\section{Isotropic Lifshitz point of a symmetric diblock and homopolymer blend}

\subsection{Premises, conventions and statement}

A melt contains AB diblock copolymers of $N$ segments with equal blocks, A homopolymers of $\alpha N$ segments and B homopolymers of $\alpha N$ segments. The total homopolymer volume fraction is $\phi$, written $\phi_H$ in the final result. Each homopolymer species occupies $\phi/2$, and the diblock occupies $1-\phi$, with $0<\phi<1$. The derivation rests on four premises.

\begin{enumerate}
\item All segments have the same volume $v_0$ and the same statistical length $b$. The chains are continuous Gaussian chains, so two segments separated by $n$ segments along a chain contribute $\exp(-q^2b^2n/6)$ to the correlation at wavevector $\mathbf q$.
\item The melt is incompressible: the local volume fractions obey $\phi_A+\phi_B=1$.
\item Unlike segments interact through the local energy $k_BT\chi\phi_A\phi_B$ per volume $v_0$.
\item Interactions act through their mean fields, and the response of the uniform melt is taken to linear order (random phase approximation).
\end{enumerate}

The dimensionless squared wavevector is
\begin{equation}
x=q^2R_g^2,\qquad R_g^2=\frac{Nb^2}{6},
\label{eq:x}
\end{equation}
where $R_g$ is the radius of gyration of the diblock. The structure factor is normalized as $S(q)=\langle|\psi_{\mathbf q}|^2\rangle/(Vv_0)$, where $\psi_{\mathbf q}$ is the Fourier component of the fluctuation of $\phi_A$ and $V$ is the volume.

The spinodal is the value of $\chi N$ at which $S(q)$ first diverges as $\chi N$ increases from zero. The isotropic Lifshitz point is the point on the spinodal at which the wavevector of the divergence goes continuously to zero, with the coefficient of $q^2$ in $S^{-1}$ equal to zero for every direction of $\mathbf q$. The result to be derived, for $0<\alpha<1$, is
\begin{equation}
\phi_{H,L}=\frac{1}{1+2\alpha^2},\qquad
(\chi N)_L=\frac{2(1+2\alpha^2)}{\alpha}.
\label{eq:result}
\end{equation}

\subsection{Response of the incompressible melt}

Let weak external fields $u_A$ and $u_B$, in units of $k_BT$ per segment, act at wavevector $\mathbf q\neq0$. Let $S^0_{ij}$ be the correlations of the chains without interactions, normalized as $S$. The exchange of A and B leaves the melt unchanged, so
\begin{equation}
S^0_{AA}=S^0_{BB}=P,\qquad S^0_{AB}=S^0_{BA}=Q.
\end{equation}
The interaction adds the field $\chi\,\delta\phi_B$ on A and $\chi\,\delta\phi_A$ on B. Incompressibility adds a common pressure field $\pi_{\mathbf q}$. The total fields are therefore
\begin{equation}
U_A=u_A+\chi\,\delta\phi_B+\pi_{\mathbf q},\qquad
U_B=u_B+\chi\,\delta\phi_A+\pi_{\mathbf q},
\end{equation}
and linear response gives
\begin{equation}
\delta\phi_A=-(PU_A+QU_B),\qquad
\delta\phi_B=-(QU_A+PU_B).
\end{equation}
Incompressibility requires $\delta\phi_A=-\delta\phi_B=\psi$. The sum of the two response equations then fixes the pressure field through $U_A+U_B=0$, since $P+Q>0$. Their difference is
\begin{equation}
2\psi=-(P-Q)(U_A-U_B)=-(P-Q)\left(u_A-u_B-2\chi\psi\right).
\end{equation}
Solving for the applied field difference gives
\begin{equation}
\left(\frac{2}{P-Q}-2\chi\right)\psi=-(u_A-u_B).
\end{equation}
Because $\delta\phi_B=-\delta\phi_A$, the external fields couple to $\psi$ through $u_A-u_B$. The fluctuation-dissipation theorem for a classical system in equilibrium states that $\psi=-S(q)(u_A-u_B)$. Hence
\begin{equation}
S^{-1}(q)=\frac{2}{P-Q}-2\chi .
\label{eq:rpa}
\end{equation}

\subsection{Correlations within the chains}

Without interactions, different chains are uncorrelated, so $P$ and $Q$ are sums over single chains. There are $(1-\phi)/N$ diblocks per volume $v_0$. With contour positions scaled by $N$, the integral over two points in the same block is
\begin{equation}
J_{AA}=\int_0^{1/2}\!\!\int_0^{1/2}e^{-x|s-s'|}\,ds\,ds'
=\frac{x+2e^{-x/2}-2}{x^2}.
\end{equation}
For points in different blocks the exponential factorizes about the junction, and
\begin{equation}
J_{AB}=\int_0^{1/2}\!ds\int_{1/2}^{1}\!ds'\,e^{-x(s'-s)}
=\left(\frac{1-e^{-x/2}}{x}\right)^2 .
\end{equation}
The diblocks contribute $(1-\phi)NJ_{AA}$ to $P$ and $(1-\phi)NJ_{AB}$ to $Q$. Their contribution to $P-Q$ is $(1-\phi)Nh(x)$, with
\begin{equation}
h(x)=J_{AA}-J_{AB}=\frac{x-3+4e^{-x/2}-e^{-x}}{x^2}.
\label{eq:h}
\end{equation}

There are $\phi/(2\alpha N)$ A homopolymers per volume $v_0$. Each contributes $(\alpha N)^2g(\alpha x)$, where $g$ is the Debye function
\begin{equation}
g(y)=2\int_0^1(1-w)e^{-yw}\,dw=\frac{2(y+e^{-y}-1)}{y^2}.
\label{eq:g}
\end{equation}
The homopolymers thus add $\alpha\phi Ng(\alpha x)/2$ to $P$ and nothing to $Q$. With $D=(P-Q)/N$,
\begin{equation}
D(x)=(1-\phi)h(x)+\frac{\alpha\phi}{2}g(\alpha x),
\label{eq:D}
\end{equation}
and multiplication of Eq.~\eqref{eq:rpa} by $N$ gives
\begin{equation}
\frac{N}{S(q)}=\frac{2}{D(x)}-2\chi N .
\label{eq:S}
\end{equation}

At fixed $\chi N$ below the spinodal, $S$ is largest where $D$ is largest. The peak position does not depend on $\chi N$, and the spinodal is
\begin{equation}
(\chi N)_s=\frac{1}{\max_{x\ge0}D(x)} .
\label{eq:spinodal}
\end{equation}
Here $D(0)$ denotes the limit $x\to0$.

\subsection{Expansion at small wavevector}

The exponentials in Eqs.~\eqref{eq:h} and \eqref{eq:g} have the expansions
\begin{equation}
h(x)=\frac{x}{12}-\frac{x^2}{32}+O(x^3),\qquad
g(y)=1-\frac{y}{3}+\frac{y^2}{12}+O(y^3).
\end{equation}
For $h$, the terms of order $x^0$, $x^1$ and $x^2$ in the numerator cancel. The cubic coefficient is $-4/48+1/6=1/12$, and the quartic coefficient is $4/384-1/24=-1/32$. Insertion in Eq.~\eqref{eq:D} gives $D=d_0+d_1x+d_2x^2+O(x^3)$ with
\begin{align}
d_0&=\frac{\alpha\phi}{2},\label{eq:d0}\\
d_1&=\frac{1-\phi-2\alpha^2\phi}{12},\label{eq:d1}\\
d_2&=-\frac{1-\phi}{32}+\frac{\alpha^3\phi}{24}.\label{eq:d2}
\end{align}
The diblock term in $d_1$ is positive and the homopolymer term is negative. They balance when $1-\phi=2\alpha^2\phi$, that is, at
\begin{equation}
\phi_L=\frac{1}{1+2\alpha^2}.
\label{eq:phiL}
\end{equation}
Equivalently, $d_1=(1+2\alpha^2)(\phi_L-\phi)/12$. For $\phi<\phi_L$, $D$ rises from $x=0$, and its maximum lies at a nonzero wavevector. It remains to show that no maximum at finite $x$ exceeds $D(0)$ when $\phi\ge\phi_L$, and that the peak moves continuously to zero as $\phi$ approaches $\phi_L$ from below.

\subsection{The maximum over all wavevectors}

Define $k(y)=1-g(y)$. Since $h(0)=0$ and $g(0)=1$,
\begin{equation}
D(x)-D(0)=(1-\phi)h(x)-\frac{\alpha\phi}{2}k(\alpha x).
\label{eq:difference}
\end{equation}
The integral in Eq.~\eqref{eq:g} is a positively weighted average of the convex functions $e^{-yw}$. Therefore $g$ is convex and $k$ is concave. Because $k(0)=0$, concavity implies
\begin{equation}
k(\alpha x)\ge\alpha k(x),\qquad 0<\alpha\le1 .
\label{eq:concave}
\end{equation}
At $\phi=\phi_L$, the relation $1-\phi_L=2\alpha^2\phi_L$ and Eq.~\eqref{eq:concave} give
\begin{align}
D(x)-D(0)
&=\frac{\alpha\phi_L}{2}\left[4\alpha h(x)-k(\alpha x)\right]\nonumber\\
&\le\frac{\alpha^2\phi_L}{2}\left[4h(x)-k(x)\right]
=-\frac{\alpha^2\phi_L}{2}\frac{K(x)}{x^2},
\label{eq:bound}
\end{align}
where
\begin{equation}
K(x)=x^2-6x+14-16e^{-x/2}+2e^{-x}.
\end{equation}
Both $K(0)$ and $K'(0)$ vanish, and
\begin{equation}
K''(x)=2-4e^{-x/2}+2e^{-x}=2\left(1-e^{-x/2}\right)^2>0
\end{equation}
for $x>0$. Two integrations from zero give $K(x)>0$ for $x>0$. At $\phi_L$, the maximum of $D$ is therefore at $x=0$ and nowhere else.

The same holds for $\phi>\phi_L$. The numerator of $h$ vanishes at $x=0$ and has derivative $(1-e^{-x/2})^2$, so $h(x)>0$ for $x>0$. Equation~\eqref{eq:g} also gives $k(\alpha x)>0$ for $x>0$. The right side of Eq.~\eqref{eq:difference} then decreases as $\phi$ increases at fixed $x>0$. It is negative at $\phi_L$ and remains negative above $\phi_L$.

For the approach from below, a bound at large $x$ is needed. The numerator of $h$ equals $x-(1-e^{-x/2})(3-e^{-x/2})$, which is less than $x$ for $x>0$, and Eq.~\eqref{eq:g} gives $g(y)<2/y$. Consequently
\begin{equation}
D(x)<\frac{1-\phi}{x}+\frac{\phi}{x}=\frac1x .
\label{eq:tail}
\end{equation}
Choose any $\epsilon>0$. At $\phi_L$, the continuous function $D(x)-D(0)$ is negative for $x\ge\epsilon$ and tends to $-\alpha\phi_L/2$ as $x\to\infty$. It thus lies below some negative constant throughout this range. The functions $h$ and $k$ are bounded, so a sufficiently small change of $\phi$ keeps the difference negative for all $x\ge\epsilon$. When $\phi$ is slightly less than $\phi_L$, the difference is positive at some small $x$ because $d_1>0$. Every maximizer then lies in $0<x<\epsilon$. Since $\epsilon$ is arbitrary, the peak wavevector tends to zero.

\subsection{Location on the spinodal and law of approach}

For $\phi\ge\phi_L$ the maximum in Eq.~\eqref{eq:spinodal} is $D(0)=\alpha\phi/2$. Hence
\begin{equation}
(\chi N)_s=\frac{2}{\alpha\phi},\qquad \phi\ge\phi_L .
\label{eq:macro}
\end{equation}
Insertion of $\phi_L$ from Eq.~\eqref{eq:phiL} yields
\begin{equation}
(\chi N)_L=\frac{2(1+2\alpha^2)}{\alpha}.
\label{eq:chiL}
\end{equation}

At the Lifshitz composition the second coefficient is
\begin{equation}
d_{2,L}=\phi_L\alpha^2\left(-\frac1{16}+\frac{\alpha}{24}\right)
=-\frac{\phi_L\alpha^2(3-2\alpha)}{48}.
\label{eq:d2L}
\end{equation}
It is negative for $0<\alpha<1$. With $d_1=0$, expansion of Eq.~\eqref{eq:S} at $(\chi N)_L=1/d_0$ gives
\begin{align}
\frac{N}{S(q)}
&=-\frac{2d_{2,L}}{d_0^2}x^2+O(x^3)\nonumber\\
&=\frac{(3-2\alpha)(1+2\alpha^2)}{6}\,(qR_g)^4+O\!\left((qR_g)^6\right).
\label{eq:quartic}
\end{align}
The coefficient of $q^2$ vanishes and that of $q^4$ is positive. Equation~\eqref{eq:S} depends on $\mathbf q$ through its magnitude, so this holds in every direction and the point is isotropic.

The position $x_*$ of the peak just below $\phi_L$ follows from $D'(x_*)=0$:
\begin{equation}
0=d_1+2d_2x_*+O(x_*^2).
\end{equation}
Since $x_*\to0$ and $d_2\to d_{2,L}\neq0$, the leading result is
\begin{equation}
x_*\simeq-\frac{d_1}{2d_{2,L}}
=\frac{2(1+2\alpha^2)^2}{\alpha^2(3-2\alpha)}(\phi_L-\phi),
\qquad \phi\to\phi_L^- .
\label{eq:approach}
\end{equation}
The wavevector $q_*=\sqrt{x_*}/R_g$ thus vanishes as $(\phi_L-\phi)^{1/2}$.

\subsection{Role of the condition $\alpha<1$}

The linear response determines where quadratic fluctuations lose their restoring force. A test at fourth order decides whether the uniform state at that point is a local minimum with respect to separation into uniform phases. Let the homopolymer fractions be $(\phi+m)/2$ for A and $(\phi-m)/2$ for B. The total A content is then $(1+m)/2$. Up to terms linear in the fractions, the mean-field free energy per volume $v_0$, multiplied by $N/k_BT$, is
\begin{align}
F(\phi,m)={}&\frac1\alpha\left[\frac{\phi+m}{2}\ln\frac{\phi+m}{2}
+\frac{\phi-m}{2}\ln\frac{\phi-m}{2}\right]\nonumber\\
&+(1-\phi)\ln(1-\phi)+\frac{\chi N}{4}(1-m^2).
\label{eq:F}
\end{align}
The exchange chemical potentials are held fixed, with equal values for the two homopolymers. Their contribution is linear in $\phi$ and cancels the first derivative with respect to $\phi$ at the reference state $m=0$.

Let $\phi$ change by $\delta$ from its reference value. Expansion to fourth order in $m$, with $\delta$ counted as second order, gives
\begin{align}
\Delta F={}&\left(\frac{1}{2\alpha\phi}-\frac{\chi N}{4}\right)m^2
+\frac{m^4}{12\alpha\phi^3}
-\frac{\delta m^2}{2\alpha\phi^2}
+\frac{\kappa\delta^2}{2},\\
\kappa={}&\frac1{\alpha\phi}+\frac1{1-\phi}
=\frac{1-\phi+\alpha\phi}{\alpha\phi(1-\phi)} .
\end{align}
The quadratic coefficient vanishes at $\chi N=2/(\alpha\phi)$, in agreement with Eq.~\eqref{eq:macro}. Minimization over $\delta$ gives $\delta=m^2/(2\alpha\phi^2\kappa)$ and adds $-m^4/(8\alpha^2\phi^4\kappa)$ to the free energy. The resulting coefficient of $m^4$ is
\begin{equation}
c_4=\frac{1}{12\alpha\phi^3}-\frac{1}{8\alpha^2\phi^4\kappa}
=\frac{2\alpha\phi-(1-\phi)}{24\alpha\phi^3(1-\phi+\alpha\phi)} .
\label{eq:c4}
\end{equation}
At the Lifshitz composition, substitution of $1-\phi_L=2\alpha^2\phi_L$ reduces this to
\begin{equation}
c_{4,L}=\frac{(1-\alpha)(1+2\alpha^2)^3}{12\alpha(1+2\alpha)} .
\label{eq:c4L}
\end{equation}
For $\alpha<1$ the coefficient is positive, and the uniform state is a local minimum with respect to these homogeneous changes. For $\alpha>1$ the coefficient is negative, and uniform states with small nonzero $m$ have a lower free energy at the same chemical potentials. The condition $\alpha<1$ therefore secures both the position of the maximum of $D$ and this local stability. Equations~\eqref{eq:phiL} and \eqref{eq:chiL} are the two parts of Eq.~\eqref{eq:result}.

\subsection{Numerical illustration}

Consider a simulated symmetric ternary melt that satisfies the four premises, with $\alpha=0.8$ and an assumed diblock length of $N=100$ segments. Each homopolymer has $\alpha N=80$ segments. Equation~\eqref{eq:result} gives
\begin{equation}
\phi_{H,L}=0.4386,\qquad
(\chi N)_L=5.70,\qquad
\chi_L=0.0570.
\end{equation}
At this point the diblock fraction is 0.5614, and each homopolymer species has the fraction 0.2193.

For a blend of the same chains at $\phi_H=0.43$, which lies below $\phi_{H,L}$, Eq.~\eqref{eq:tail} confines the maximizer of $D$ to $x<2/(\alpha\phi_H)=5.81$, because $D(x)<D(0)$ beyond this value. Numerical maximization of Eq.~\eqref{eq:D} in this interval gives $x_*=0.0990$, while the leading law in Eq.~\eqref{eq:approach} gives 0.0998. The peak is at $q_*R_g=0.315$, and the corresponding wavelength is $2\pi/q_*=20.0\,R_g$. At $\phi_{H,L}$ the peak wavevector is zero.

The spinodal joins the curve $2/(\alpha\phi_H)$, on which $S(0)$ diverges, at the Lifshitz point. Both are plotted as $\chi N$ against $\phi_H$ at fixed $\alpha=0.8$, with the coordinates of the Lifshitz point marked. At smaller $\phi_H$ the spinodal lies below the other curve, because the melt first becomes unstable at a nonzero wavevector, and at larger $\phi_H$ the two coincide.

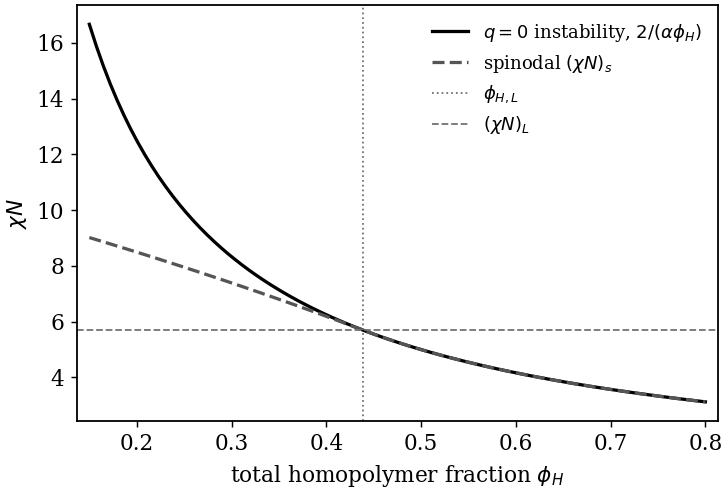

